# Gold in silicon: response of the crossover between kick-out and dissociative transport

## Question

Interstitial gold $\mathrm{Au}_i$ and substitutional gold $\mathrm{Au}_s$ in a silicon wafer are coupled to self-interstitials $I$ and vacancies $V$ by the kick-out reaction, the dissociative reaction and recombination:

$$\mathrm{Au}_i\rightleftharpoons \mathrm{Au}_s+I,\qquad \mathrm{Au}_i+V\rightleftharpoons \mathrm{Au}_s,\qquad I+V\rightleftharpoons 0 .$$

The following premises hold unless a change replaces one of them.

1. $\mathrm{Au}_i$ diffuses so fast that its concentration $C_i$ is uniform and fixed by the gold source. $\mathrm{Au}_s$ is immobile. $I$ and $V$ diffuse without drift, with constant diffusivities $D_I$ and $D_V$.
2. All species are dilute, and the three reactions are in local equilibrium.
3. The bulk has no other sources or sinks of $I$ and $V$. Both faces hold them at their thermal values $C_I^{eq}$ and $C_V^{eq}$.
4. $C_s\gg C_I,\,C_V$.

The solubility $C_s^{eq}$ is the value of $C_s$ in equilibrium with the source and with thermal defect concentrations. Write $u=C_s/C_s^{eq}$, $A=D_IC_I^{eq}$ and $B=D_VC_V^{eq}$.

The wafer has thickness $d$ = 0.3 mm and is held at 1100 °C. The parameters below are assumed, so all numerical results belong to this model of gold in silicon.

| Parameter | Assumed value |
|---|---|
| $C_s^{eq}$ | 4.0 × 10¹⁶ cm⁻³ |
| $C_I^{eq}$ | 1.0 × 10¹³ cm⁻³ |
| $C_V^{eq}$ | 1.0 × 10¹³ cm⁻³ |
| $D_I$ | 8.0 × 10⁻⁶ cm²/s |
| $D_V$ | 2.0 × 10⁻⁶ cm²/s |
| Arrhenius energies $Q_I$, $Q_V$, $Q_s$ of $A$, $B$, $C_s^{eq}$ | 5 eV, 4 eV, 1.5 eV |

Find the effective diffusivity $D_{\rm eff}$ of substitutional gold, the level $u_\times$ at which the two channels contribute equally, and the time constant $\tau$ of the final approach to saturation. Then predict the response to each separate change, first by reasoning and then by calculation.

- **(a)** The local gold level is halved from $u_1$ = 0.4.
- **(b)** The temperature is raised by 50 K.
- **(c)** The source activity, and with it $C_i$, is multiplied by $a$ = 0.5.
- **(d)** The faces hold $C_I=sC_I^{eq}$ with $s$ = 2.
- **(e)** $D_V$ is multiplied by $g$ = 9.
- **(f)** The dissociative reaction is blocked, first alone and then together with recombination.

## Solution

### Transport law

At fixed $C_i$, mass action keeps $C_sC_I$ and $C_s/C_V$ constant:

$$C_I=\frac{C_I^{eq}}{u},\qquad C_V=C_V^{eq}\,u. \tag{1}$$

Each of the three reactions conserves $C_s+C_V-C_I$. With $x$ the depth,

$$\frac{\partial}{\partial t}(C_s+C_V-C_I)=\frac{\partial^2}{\partial x^2}(D_VC_V-D_IC_I)=\frac{\partial^2}{\partial x^2}\left(Bu-\frac{A}{u}\right).$$

By (1), the left side equals $[1+(C_I+C_V)/C_s]\,\partial C_s/\partial t$, and premise 4 reduces the bracket to 1. Carrying out one derivative on the right gives

$$\frac{\partial C_s}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C_s}{\partial x}\right),\qquad D_{\rm eff}=\frac{D_VC_V^{eq}+D_IC_I^{eq}\,(C_s^{eq}/C_s)^2}{C_s^{eq}}. \tag{2}$$

The dissociative term $B/C_s^{eq}$ describes vacancies flowing into gold-poor regions. The kick-out term $A/(C_s^{eq}u^2)$ describes self-interstitials flowing out of them. The two are equal at

$$u_\times=\sqrt{\frac{A}{B}}=\sqrt{\frac{D_IC_I^{eq}}{D_VC_V^{eq}}}, \tag{3}$$

and the kick-out share of $D_{\rm eff}$ is

$$f(u)=\frac{1}{1+(u/u_\times)^2}.$$

Kick-out therefore dominates below $u_\times$ and dissociative transport above it. Logarithmic differentiation of (2) gives the rule for small changes:

$$\delta\ln D_{\rm eff}=f\,\delta\ln A+(1-f)\,\delta\ln B-\delta\ln C_s^{eq}-2f\,\delta\ln u. \tag{4}$$

The wafer finally reaches the level $u_0$ set by its faces, which is 1 under premise 3. To first order in $u-u_0$, equation (2) has the constant diffusivity $D_{\rm eff}(u_0)$. Its slowest mode, $\sin(\pi x/d)$, decays with

$$\tau=\frac{d^2}{\pi^2D_{\rm eff}(u_0)}. \tag{5}$$

### Reference state

The parameters give $A$ = 8.0 × 10⁷ cm⁻¹ s⁻¹, $B$ = 2.0 × 10⁷ cm⁻¹ s⁻¹ and $u_\times$ = 2. Since $u_\times>1$, kick-out dominates throughout the undersaturated range.

- At $u=1$: $D_{\rm eff}$ = 2.50 × 10⁻⁹ cm²/s, the kick-out share is $f_0$ = 0.800, and $\tau$ = 3.65 × 10⁴ s.
- At $u=u_1$: $D_{\rm eff}$ = 1.30 × 10⁻⁸ cm²/s, and the share is $f_1$ = 0.962.

At $u_1/2$, the lowest level used below, the ratio $(C_I+C_V)/C_s$ dropped under premise 4 is 0.0065.

### (a) Lower gold level

*Reasoning.* Halving $u$ quadruples the kick-out term and leaves the dissociative term unchanged. Kick-out carries more than nine tenths of the transport at $u_1$, so $D_{\rm eff}$ rises by a little less than a factor of 4. Neither $u_\times$ nor $\tau$ contains the local level.

*Calculation.*

$$\frac{D_{\rm eff}(u_1/2)}{D_{\rm eff}(u_1)}=4f_1+(1-f_1)=1+3f_1 .$$

The factor is 3.88.

### (b) Higher temperature

*Reasoning.* Because $Q_I>Q_V$, $A$ grows faster than $B$, and the crossover moves up. Both energies exceed $Q_s$, so both terms of (2) grow at fixed $u$, and $\tau$ falls.

*Calculation.* Let primes mark the changed state, and put $b=(1/T-1/T')/k_B$, here 0.297 eV⁻¹. A quantity with Arrhenius energy $Q$ is multiplied by $e^{Qb}$, so

$$\frac{u_\times'}{u_\times}=e^{(Q_I-Q_V)b/2},\qquad \frac{D_{\rm eff}'(1)}{D_{\rm eff}(1)}=f_0e^{(Q_I-Q_s)b}+(1-f_0)e^{(Q_V-Q_s)b}.$$

The crossover rises to 2.32, and $D_{\rm eff}(1)$ rises by a factor of 2.68. Rule (4) gives the apparent activation energy $f_0Q_I+(1-f_0)Q_V-Q_s$ = 3.30 eV, and with it the estimate 2.66 for that factor.

Cooling reverses both signs. The crossover reaches $u_\times=1$ at the temperature $T^*$ given by

$$\frac{1}{T^*}=\frac1T+\frac{k_B\ln(A/B)}{Q_I-Q_V},$$

with $A$ and $B$ taken at the reference temperature $T$. This is 906 °C. Below it, the model's crossover lies in the undersaturated range.

### (c) Weaker gold source

*Reasoning.* Mass action makes $C_s^{eq}$ proportional to $C_i$, while $A$ and $B$ belong to the host. Thus $u_\times$ is unchanged, and the crossover concentration $u_\times C_s^{eq}$ falls. At fixed $u$, the same defect fluxes have fewer sites to fill, so $D_{\rm eff}$ rises and $\tau$ falls.

At fixed $C_s$, however, $\delta\ln u=-\delta\ln C_s^{eq}$, and (4) becomes

$$\delta\ln D_{\rm eff}=(2f-1)\,\delta\ln C_s^{eq}.$$

A weaker source then lowers $D_{\rm eff}$ below the crossover and raises it above.

*Calculation.* At fixed $u$, $D_{\rm eff}'=D_{\rm eff}/a$, so $\tau'/\tau=a$. At the fixed concentration that corresponded to $u_1$, the level becomes $u_1/a$ = 0.80, still below $u_\times$, and

$$\frac{D_{\rm eff}'}{D_{\rm eff}}=af_1+\frac{1-f_1}{a}.$$

The factor is 0.558, a decrease.

### (d) Self-interstitial supersaturation at the faces

*Reasoning.* The function $D_{\rm eff}(u)$ and the crossover are unchanged, because the change enters through the boundary condition. Excess self-interstitials drive the kick-out reaction backwards. By (1), the faces now have $u_0=1/s$ and $C_V=C_V^{eq}/s$. The wafer ends with less substitutional gold, at a level where $D_{\rm eff}$ is larger, so $\tau$ falls.

*Calculation.*

$$\frac{\tau'}{\tau}=\frac{A+B}{s^2A+B}=\frac{1}{s^2f_0+1-f_0}.$$

The ratio is 0.294. Since $a=1/s$ here, changes (c) and (d) give the same final $C_s$. Change (d) gives the shorter time, because it multiplies the dominant kick-out term by $s^2$, whereas (c) multiplies both terms by $s$.

### (e) Faster vacancies

*Reasoning.* Raising $B$ lowers the crossover and raises $D_{\rm eff}$. The response carries the weight $1-f$, so it is stronger at saturation than at $u_1$.

*Calculation.*

$$u_\times'=\frac{u_\times}{\sqrt g},\qquad \frac{D_{\rm eff}'}{D_{\rm eff}}=f+g(1-f).$$

The factor is 2.60 at $u=1$ and 1.31 at $u_1$. The crossover enters the undersaturated range once $g$ exceeds $A/B$ = 4. Here it falls to 0.667, and dissociative transport dominates between that level and saturation.

At which gold levels do faster vacancies matter? The plot shows $D_{\rm eff}(u)$ from (2) at 1100 °C for the reference state, whose two terms cross at $u_\times$ = 2, and for $D_V$ multiplied by $g$ = 9 with all other parameters fixed. At low $u$ both curves approach the same kick-out line, proportional to $u^{-2}$, but with faster vacancies the curve bends away earlier, near $u_\times'$ = 0.667, and levels off toward a dissociative plateau $g$ times as high.

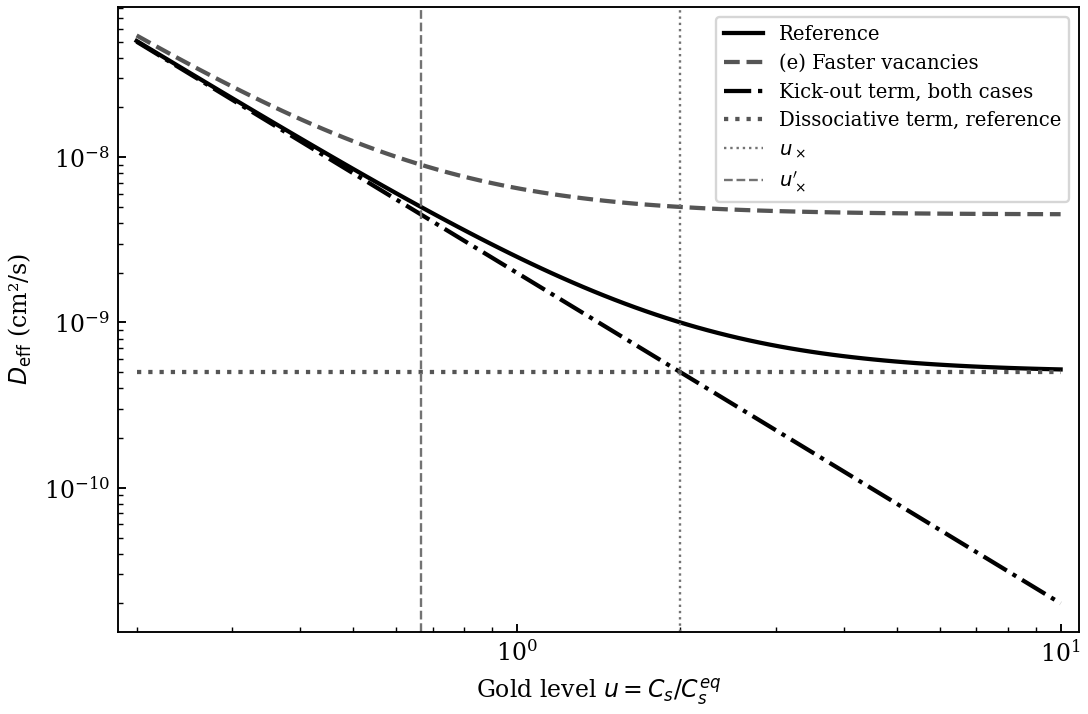

### (f) Blocked reactions

*Reasoning.* The dissociative reaction is the sum of kick-out and recombination. If these two remain in equilibrium, $C_I=C_I^{eq}/u$ and $C_IC_V=C_I^{eq}C_V^{eq}$ still give (1). Blocking the dissociative reaction alone therefore changes nothing: the two terms of (2) identify the defect that carries the flux, whichever reaction places the gold atom. Blocking recombination as well decouples the vacancies, removes their term and lengthens $\tau$.

*Calculation.* With both reactions blocked, kick-out conserves $C_s-C_I$. The steps that led to (2) give $D_{\rm eff}=A/(C_s^{eq}u^2)$, so there is no crossover, and $\tau'/\tau=1/f_0$ = 1.25.

### Answers for the whole wafer

| Change | $u_\times$ | Final $C_s$ relative to reference | $\tau'/\tau$ |
|---|---|---|---|
| Reference | 2 | 1 | 1 |
| (b) Higher temperature | 2.32 | 1.56 | 0.373 |
| (c) Weaker source | 2 | 0.500 | 0.500 |
| (d) Self-interstitial supersaturation | 2 | 0.500 | 0.294 |
| (e) Faster vacancies | 0.667 | 1 | 0.385 |
| (f) Dissociative reaction blocked | 2 | 1 | 1 |
| (f) Recombination also blocked | none | 1 | 1.25 |